# Hoppings of an isolated band as Fourier coefficients of the dispersion

A tight-binding model is specified by the matrix elements of a Hamiltonian between orthonormal orbitals attached to lattice sites. When these orbitals are the Wannier functions of one isolated band, the matrix elements are the Fourier coefficients of the band energy. They do not depend on the phases chosen for the Bloch states, and they obey two sum rules that involve the mean and the variance of the band.

## 1. Premises and conventions

**Lattice and mesh.** Let $\mathbf a_1,\dots,\mathbf a_d$ be the primitive vectors of a Bravais lattice in $d$ dimensions, and let the reciprocal vectors satisfy $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. We impose periodic boundary conditions on a supercell of $N=N_1\cdots N_d$ primitive cells. The sites and the allowed wave vectors are

$$
\mathbf R=\sum_i n_i\,\mathbf a_i,\qquad \mathbf k=\sum_i\frac{m_i}{N_i}\,\mathbf b_i,\qquad n_i,m_i=0,\dots,N_i-1. \tag{1}
$$

Lattice vectors that differ by a supercell vector $\mathbf L=\sum_i l_iN_i\mathbf a_i$, with integer $l_i$, denote the same site. Wave vectors that differ by a reciprocal lattice vector denote the same mesh point. Unless stated otherwise, a sum over $\mathbf R$ or $\mathbf k$ contains each of the $N$ inequivalent values once, and Kronecker deltas are read with these identifications.

**Hamiltonian.** The one-electron Hamiltonian $\hat H$ is Hermitian, does not involve spin, and commutes with the lattice translations, defined by $(\hat T_{\mathbf R}f)(\mathbf r)=f(\mathbf r-\mathbf R)$. By Bloch's theorem its eigenstates can be chosen so that

$$
\hat H\psi_{\mathbf k}=\varepsilon(\mathbf k)\,\psi_{\mathbf k},\qquad \hat T_{\mathbf R}\psi_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf R}\,\psi_{\mathbf k}. \tag{2}
$$

The second equation is the same as $\psi_{\mathbf k}(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi_{\mathbf k}(\mathbf r)$. The states are normalized over the supercell. States at different mesh points have different eigenvalues of at least one unitary translation and are therefore orthogonal. Hence

$$
\langle\psi_{\mathbf k'}|\psi_{\mathbf k}\rangle=\delta_{\mathbf k\mathbf k'},\qquad \langle\psi_{\mathbf k'}|\hat H|\psi_{\mathbf k}\rangle=\varepsilon(\mathbf k)\,\delta_{\mathbf k\mathbf k'}. \tag{3}
$$

**Isolated band.** At each $\mathbf k$ we order the eigenvalues by size and select the one with a fixed band index, which we suppress. The band is called isolated if this eigenvalue is nondegenerate among the states of wave vector $\mathbf k$, for every $\mathbf k$. The normalized state $\psi_{\mathbf k}$ is then determined up to a phase factor. A choice of these $N$ phase factors is called a gauge.

## 2. Two lattice sums

Let $p$ be an integer and $z=e^{2\pi ip/N_i}$. If $p$ is a multiple of $N_i$, then $z=1$ and $\sum_{m=0}^{N_i-1}z^m=N_i$. Otherwise $z\neq1$ while $z^{N_i}=1$, and the geometric sum is $(1-z^{N_i})/(1-z)=0$.

According to (1), $\mathbf k\cdot\mathbf R=2\pi\sum_i m_in_i/N_i$. A sum of $e^{i\mathbf k\cdot\mathbf R}$ over the mesh, or over the sites, thus factorizes into $d$ geometric sums of this kind. It follows that

$$
\frac1N\sum_{\mathbf k}e^{i\mathbf k\cdot(\mathbf R-\mathbf R')}=\delta_{\mathbf R\mathbf R'}, \tag{4}
$$

$$
\frac1N\sum_{\mathbf R}e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}=\delta_{\mathbf k\mathbf k'}. \tag{5}
$$

Together these relations state that the $N\times N$ matrix with entries $e^{-i\mathbf k\cdot\mathbf R}/\sqrt N$ is unitary.

## 3. The Wannier basis

In a given gauge, the Wannier function of site $\mathbf R$ is defined by

$$
|w_{\mathbf R}\rangle=\frac1{\sqrt N}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf R}\,|\psi_{\mathbf k}\rangle. \tag{6}
$$

Applying $\hat T_{\mathbf R}$ to $w_{\mathbf 0}$ and using (2) term by term reproduces the right side of (6). Therefore $w_{\mathbf R}(\mathbf r)=w_{\mathbf 0}(\mathbf r-\mathbf R)$: the Wannier functions are translated copies of one function. They are orthonormal, because (3) removes one of the two wave-vector sums and (4) evaluates the other:

$$
\langle w_{\mathbf R'}|w_{\mathbf R}\rangle=\frac1N\sum_{\mathbf k,\mathbf k'}e^{i\mathbf k'\cdot\mathbf R'}e^{-i\mathbf k\cdot\mathbf R}\,\delta_{\mathbf k\mathbf k'}=\delta_{\mathbf R\mathbf R'}.
$$

To invert (6), multiply it by $e^{i\mathbf k'\cdot\mathbf R}/\sqrt N$, sum over $\mathbf R$ and use (5). After renaming $\mathbf k'$ as $\mathbf k$,

$$
|\psi_{\mathbf k}\rangle=\frac1{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,|w_{\mathbf R}\rangle. \tag{7}
$$

The Wannier functions and the Bloch states of the band thus span the same $N$-dimensional subspace. Since this subspace is spanned by eigenstates, $\hat H$ maps it into itself, and there are no matrix elements of $\hat H$ between a Wannier function and a state of another band.

## 4. Hoppings and dispersion

We define

$$
H(\mathbf R)=\langle w_{\mathbf 0}|\hat H|w_{\mathbf R}\rangle .
$$

The element $H(\mathbf 0)$ is the on-site energy, and the elements with $\mathbf R\neq\mathbf 0$ are the hoppings. In this convention a hopping is the matrix element itself, with no minus sign extracted.

For a general pair of sites, insert (6) on both sides of $\hat H$ and use (3):

$$
\langle w_{\mathbf R'}|\hat H|w_{\mathbf R}\rangle=\frac1N\sum_{\mathbf k,\mathbf k'}e^{i\mathbf k'\cdot\mathbf R'}e^{-i\mathbf k\cdot\mathbf R}\,\langle\psi_{\mathbf k'}|\hat H|\psi_{\mathbf k}\rangle=\frac1N\sum_{\mathbf k}e^{-i\mathbf k\cdot(\mathbf R-\mathbf R')}\,\varepsilon(\mathbf k). \tag{8}
$$

The result depends on the sites through their difference, so it equals $H(\mathbf R-\mathbf R')$. Setting $\mathbf R'=\mathbf 0$ gives

$$
\boxed{H(\mathbf R)=\frac1N\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf R}\,\varepsilon(\mathbf k).} \tag{9}
$$

To recover the band, multiply (9) by $e^{i\mathbf k\cdot\mathbf R}$, with the summation variable renamed $\mathbf k'$, and sum over the sites:

$$
\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R)=\sum_{\mathbf k'}\varepsilon(\mathbf k')\,\frac1N\sum_{\mathbf R}e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}.
$$

By (5) the inner sum selects $\mathbf k'=\mathbf k$, and therefore

$$
\boxed{\varepsilon(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,H(\mathbf R).} \tag{10}
$$

The tight-binding model that retains all $N$ elements $H(\mathbf R)$ reproduces the band at every mesh point.

Because $\varepsilon(\mathbf k)$ is real, complex conjugation of (9) gives $H(-\mathbf R)=H(\mathbf R)^*$. Suppose in addition that $\hat H$ commutes with complex conjugation, which is time-reversal symmetry in the absence of spin. The conjugate of an eigenstate with wave vector $\mathbf k$ is then an eigenstate with wave vector $-\mathbf k$ and the same energy. The ordered spectra at $\mathbf k$ and $-\mathbf k$ coincide, so $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$. Replacing $\mathbf k$ by $-\mathbf k$ in (9) now gives $H(-\mathbf R)=H(\mathbf R)$. Under this additional premise the hoppings are real and even in $\mathbf R$.

## 5. Independence of the gauge

Since the band is isolated, any other choice of normalized Bloch states has the form

$$
|\tilde\psi_{\mathbf k}\rangle=e^{i\varphi(\mathbf k)}|\psi_{\mathbf k}\rangle,
$$

with a real number $\varphi(\mathbf k)$ at each mesh point. Build new Wannier functions from these states by (6), and express the old Bloch states through (7). The result is

$$
|\tilde w_{\mathbf R}\rangle=\sum_{\mathbf R'}u(\mathbf R'-\mathbf R)\,|w_{\mathbf R'}\rangle,\qquad u(\mathbf R)=\frac1N\sum_{\mathbf k}e^{i\varphi(\mathbf k)}e^{i\mathbf k\cdot\mathbf R}. \tag{11}
$$

A change of gauge can therefore mix the Wannier functions of different sites. The matrix of the Hamiltonian between Bloch states, however, is unchanged:

$$
\langle\tilde\psi_{\mathbf k'}|\hat H|\tilde\psi_{\mathbf k}\rangle=e^{i[\varphi(\mathbf k)-\varphi(\mathbf k')]}\,\varepsilon(\mathbf k)\,\delta_{\mathbf k\mathbf k'}=\varepsilon(\mathbf k)\,\delta_{\mathbf k\mathbf k'}.
$$

The Kronecker delta sets the two wave vectors equal, and the phases cancel. The calculation (8) then goes through as before, with the result

$$
\langle\tilde w_{\mathbf 0}|\hat H|\tilde w_{\mathbf R}\rangle=H(\mathbf R). \tag{12}
$$

No smoothness of $\varphi(\mathbf k)$ and no localization of the Wannier functions entered this argument. The hoppings are the same in every gauge, whatever the shape of the orbitals.

The cancellation rests on $\hat H$ being diagonal in $\mathbf k$. For an external perturbation that acts on one site, $\hat V=v\,|w_{\mathbf 0}\rangle\langle w_{\mathbf 0}|$, equation (11) gives

$$
\langle\tilde w_{\mathbf R}|\hat V|\tilde w_{\mathbf R}\rangle=v\,|u(-\mathbf R)|^2, \tag{13}
$$

which depends on the gauge. The dispersion thus fixes the hoppings without fixing the matrix elements of such a perturbation.

## 6. Sum rules

Define the mean and the variance of the band over the mesh by

$$
\bar\varepsilon=\frac1N\sum_{\mathbf k}\varepsilon(\mathbf k),\qquad \sigma^2=\frac1N\sum_{\mathbf k}[\varepsilon(\mathbf k)-\bar\varepsilon]^2=\frac1N\sum_{\mathbf k}\varepsilon(\mathbf k)^2-\bar\varepsilon^{\,2}.
$$

Setting $\mathbf R=\mathbf 0$ in (9) gives the first sum rule: the on-site energy is the band average,

$$
\boxed{H(\mathbf 0)=\bar\varepsilon.} \tag{14}
$$

For the second, multiply (9) by its complex conjugate, sum over the sites and use (5):

$$
\sum_{\mathbf R}|H(\mathbf R)|^2=\frac1{N^2}\sum_{\mathbf k,\mathbf k'}\varepsilon(\mathbf k)\,\varepsilon(\mathbf k')\sum_{\mathbf R}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R}=\frac1N\sum_{\mathbf k}\varepsilon(\mathbf k)^2. \tag{15}
$$

This is Parseval's identity for the pair (9) and (10). By (14), the term $\mathbf R=\mathbf 0$ on the left is $\bar\varepsilon^{\,2}$. Subtracting it from both sides leaves

$$
\boxed{\sum_{\mathbf R\neq\mathbf 0}|H(\mathbf R)|^2=\sigma^2.} \tag{16}
$$

Every term on the left is nonnegative, so all hoppings vanish if and only if the band has the same energy at all mesh points. Adding a constant to $\varepsilon(\mathbf k)$ shifts $H(\mathbf 0)$ by that constant and, by (4), leaves every hopping unchanged. Both sides of (16) are therefore independent of the zero of energy.

The same identity measures the effect of discarding hoppings. Let a trial band $\varepsilon_t(\mathbf k)=\sum_{\mathbf R\in\mathcal S}e^{i\mathbf k\cdot\mathbf R}\,t(\mathbf R)$ have adjustable coefficients on a chosen set $\mathcal S$ of sites. The difference $\varepsilon-\varepsilon_t$ has the Fourier coefficients $H-t$ inside $\mathcal S$ and $H$ outside it. Repeating the step (15) for this difference gives

$$
\frac1N\sum_{\mathbf k}|\varepsilon(\mathbf k)-\varepsilon_t(\mathbf k)|^2=\sum_{\mathbf R\in\mathcal S}|H(\mathbf R)-t(\mathbf R)|^2+\sum_{\mathbf R\notin\mathcal S}|H(\mathbf R)|^2. \tag{17}
$$

The right side is smallest for $t(\mathbf R)=H(\mathbf R)$. Truncating the Wannier Hamiltonian thus yields the least-squares fit to the band on the mesh, and its mean-square error is the sum of the squared moduli of the discarded elements.

## 7. Finite mesh and infinite crystal

Suppose now that the mesh energies are samples of one function $\varepsilon(\mathbf k)$ that is defined throughout the Brillouin zone, does not depend on $N$, and equals an absolutely convergent Fourier series:

$$
\varepsilon(\mathbf k)=\sum_{\text{all }\mathbf R}e^{i\mathbf k\cdot\mathbf R}H_\infty(\mathbf R),\qquad H_\infty(\mathbf R)=\frac{\Omega}{(2\pi)^d}\int_{\mathrm{BZ}}d^dk\;e^{-i\mathbf k\cdot\mathbf R}\,\varepsilon(\mathbf k). \tag{18}
$$

Here $\Omega$ is the volume of the primitive cell, and the sum runs over the infinite lattice. Write $H_N$ for the coefficients (9) on the finite mesh, and insert the series into (9). By (4), the mesh sum retains those lattice vectors that differ from $\mathbf R$ by a supercell vector, so

$$
H_N(\mathbf R)=\sum_{\mathbf L}H_\infty(\mathbf R+\mathbf L). \tag{19}
$$

This is the aliasing formula: the mesh adds up all hoppings that the periodic boundary conditions identify. When every $N_i$ grows at fixed $\mathbf R$, the vectors $\mathbf R+\mathbf L$ with $\mathbf L\neq\mathbf 0$ leave any bounded region. Their contribution is bounded by the tail of the convergent series $\sum|H_\infty|$, and hence $H_N(\mathbf R)\to H_\infty(\mathbf R)$.

Both sum rules carry over. Setting $\mathbf R=\mathbf 0$ in (18) shows that $H_\infty(\mathbf 0)$ is the average over the zone. Multiplying the series by its conjugate and integrating term by term, as absolute convergence permits, removes the cross terms. This gives (16) with $H_\infty$ on the left and the variance over the continuous zone on the right.

## 8. Illustration: a hydrogen chain sampled at four k points

### The model and its band

Take equally spaced hydrogen atoms at positions $na$, with one real, normalized 1s orbital $\chi_n$ on each. We define a model on the span of these orbitals by

$$
\langle\chi_n|\hat H|\chi_n\rangle=\alpha,\qquad \langle\chi_n|\hat H|\chi_{n\pm1}\rangle=\beta,\qquad \langle\chi_n|\chi_{n\pm1}\rangle=s,
$$

with all more distant elements and overlaps set to zero, and with $0<s<1/2$. The assumed parameters are $\alpha$ = −13 eV, $\beta$ = −5 eV and $s$ = 0.2. All numbers below are results of this model. It has one state per wave vector, so its band is isolated in the sense of Section 1.

On a ring of $N\geq3$ atoms, the sum $\sum_n e^{ikna}\chi_n$ has squared norm $N(1+2s\cos ka)$, which is positive, and its diagonal element of $\hat H$ is $N(\alpha+2\beta\cos ka)$. With the abbreviation $\gamma=\beta-s\alpha$, here -2.40 eV, the Bloch states and their energies are

$$
\psi_k=\frac{\sum_n e^{ikna}\chi_n}{\sqrt{N(1+2s\cos ka)}},\qquad \varepsilon(k)=\frac{\alpha+2\beta\cos ka}{1+2s\cos ka}=\alpha+\frac{2\gamma\cos ka}{1+2s\cos ka}. \tag{20}
$$

For $N=4$ the mesh is $ka=m\pi/2$ with $m=0,\dots,3$. We denote the energies by $\varepsilon_m$.

| $ka$ | Formula | Energy (eV) |
|---|---|---|
| $0$ | $\varepsilon_0=\alpha+2\gamma/(1+2s)$ | -16.429 |
| $\pi/2$ and $3\pi/2$ | $\varepsilon_1=\varepsilon_3=\alpha$ | -13.000 |
| $\pi$ | $\varepsilon_2=\alpha-2\gamma/(1-2s)$ | -5.000 |

### Hoppings and sum rules

The phase factor in (9) is $e^{-ikna}=(-i)^{mn}$. Using $\varepsilon_1=\varepsilon_3$, we find

$$
\begin{aligned}
H_4(0)&=\tfrac{1}{4}(\varepsilon_0+2\varepsilon_1+\varepsilon_2)=\alpha-\frac{2s\gamma}{1-4s^2},\\
H_4(a)=H_4(3a)&=\tfrac{1}{4}(\varepsilon_0-\varepsilon_2)=\frac{\gamma}{1-4s^2},\\
H_4(2a)&=\tfrac{1}{4}(\varepsilon_0-2\varepsilon_1+\varepsilon_2)=-\frac{2s\gamma}{1-4s^2}.
\end{aligned}
$$

The on-site energy, which is the band average, is -11.857 eV. The first-neighbor hopping is -2.857 eV and the second-neighbor hopping is 1.143 eV.

Since $0<s<1/2$, the second-neighbor hopping $-2s\gamma/(1-4s^2)$ is nonzero whenever $\gamma\neq0$, although the atomic orbitals couple to first neighbors alone.

Inserting (20) into (6) gives the Wannier function $w_0=\sum_n c_n\chi_n$ with

$$
c_n=\frac{1}{4}\sum_{m=0}^{3}\frac{i^{mn}}{\sqrt{1+2s\cos(m\pi/2)}},
$$

so that $c_0$ = 1.034, $c_1=c_3$ = -0.111 and $c_2$ = 0.034.

On the four-atom ring, site $3a$ is the site $-a$, while $2a$ and $-2a$ are one and the same site and are counted once. Equations (10), at the mesh points, and (16) therefore read

$$
\varepsilon(k)=H_4(0)+2H_4(a)\cos ka+H_4(2a)\cos2ka,\qquad \sigma^2=2H_4(a)^2+H_4(2a)^2.
$$

The hoppings give $\sigma^2$ = 17.633 eV$^2$. The mean-square deviation of the four energies from their average, computed directly, is 17.633 eV$^2$, in agreement. By (17), discarding $H_4(2a)$ leaves a root-mean-square error of 1.143 eV on the mesh. The discarded term carries 7.4 percent of the variance.

The plot below compares the band (20) with the four-point Fourier sum, continued to all $k$, with and without $H_4(2a)$, for $\alpha$ = −13 eV, $\beta$ = −5 eV and $s$ = 0.2. The complete sum passes through all four mesh energies but departs from the band between them. The truncated sum misses every mesh energy by 1.143 eV, lying alternately below and above.

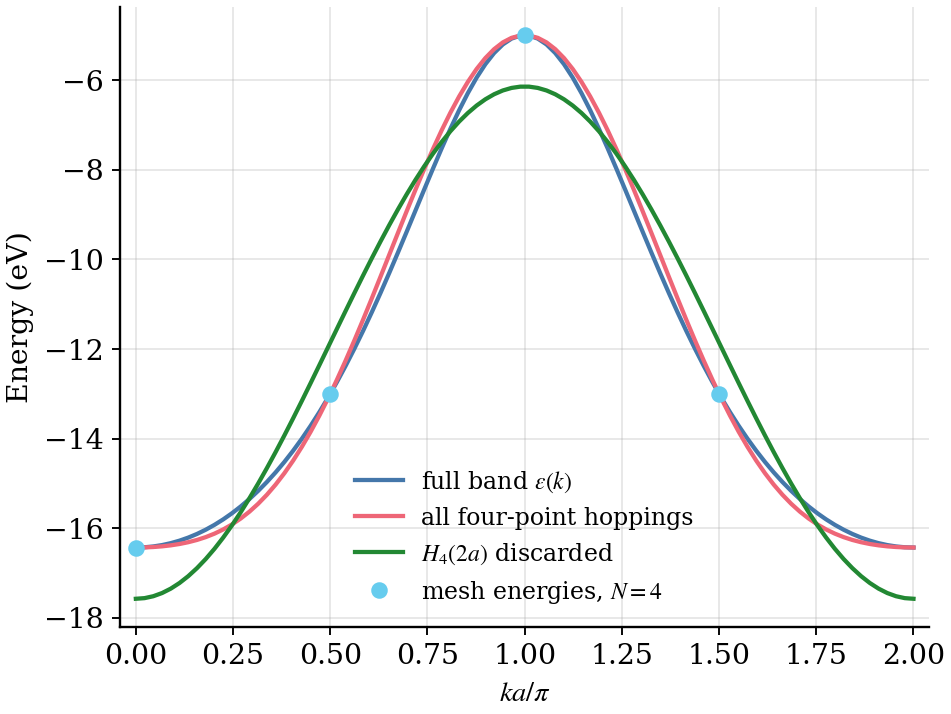

### A change of gauge

Reverse the sign of the Bloch state at $ka=\pi$ and keep the other three. Equation (11) gives $u(na)=\delta_{n0}-\tfrac{1}{2}(-1)^n$. Labeling the Wannier functions by $n$, we have

$$
\tilde w_0=\tfrac{1}{2}\,(w_0+w_1-w_2+w_3).
$$

The new orbital has equal weight on all four old ones. With $u_n=u(na)$, its on-site energy is

$$
H_4(0)\sum_n u_n^2+2H_4(a)\,(u_0u_1+u_1u_2+u_2u_3+u_3u_0)+2H_4(2a)\,(u_0u_2+u_1u_3).
$$

The sum of squares is 1 and both brackets vanish, which leaves $H_4(0)$, as (12) requires. By (13), the one-site perturbation now has the diagonal element $v/4$ on each of the four sites.

### Comparison with the infinite chain

Put $\rho=\sqrt{1-4s^2}$ and $q=(1-\rho)/(2s)$. Then $0<q<1$, $s=q/(1+q^2)$ and $\rho=(1-q^2)/(1+q^2)$. Summing the geometric series for positive and negative $n$ gives

$$
\sum_{n=-\infty}^{\infty}(-q)^{|n|}e^{inka}=\frac{1-q^2}{1+q^2+2q\cos ka}=\frac{\rho}{1+2s\cos ka}.
$$

The band (20) can be written as $\varepsilon=\beta/s-(\gamma/s)/(1+2s\cos ka)$. Comparison with (18) then yields

$$
H_\infty(na)=\frac\beta s\,\delta_{n0}+A\,(-q)^{|n|},\qquad A=-\frac{\gamma}{s\rho},
$$

with $q$ = 0.2087 and $A$ = 13.093 eV. These coefficients are absolutely summable, so (19) applies. Summing separately over the images $n+4l$ with $l\geq0$ and $l<0$ gives, for $n=0,\dots,3$,

$$
H_4(na)=\frac\beta s\,\delta_{n0}+A\,\frac{(-q)^n+(-q)^{4-n}}{1-q^4},
$$

which reproduces the four-point coefficients found above. The two sets of coefficients are as follows.

| $n$ | $H_4(na)$ (eV) | $H_\infty(na)$ (eV) |
|---|---|---|
| 0 | -11.857 | -11.907 |
| 1 | -2.857 | -2.733 |
| 2 | 1.143 | 0.570 |
| 3 | -2.857 | -0.119 |

The entry $H_4(3a)$ contains the first-neighbor hopping $H_\infty(-a)$ as one of its images. The entry $H_4(2a)$ collects both $H_\infty(2a)$ and $H_\infty(-2a)$, together with their more distant images, and exceeds $H_\infty(2a)$ by the factor $2/(1-q^4)$ = 2.004.

Finally, the sum rule applied to $H_\infty(na)$ gives the variance over the continuous zone,

$$
\sigma_\infty^2=A^2\sum_{n\neq0}q^{2|n|}=A^2\,\frac{2q^2}{1-q^2},
$$

which is 15.615 eV$^2$. The four-point variance is larger by 12.9 percent. Each of the two variances equals the sum of the squared hoppings that belong to its own sampling of the zone.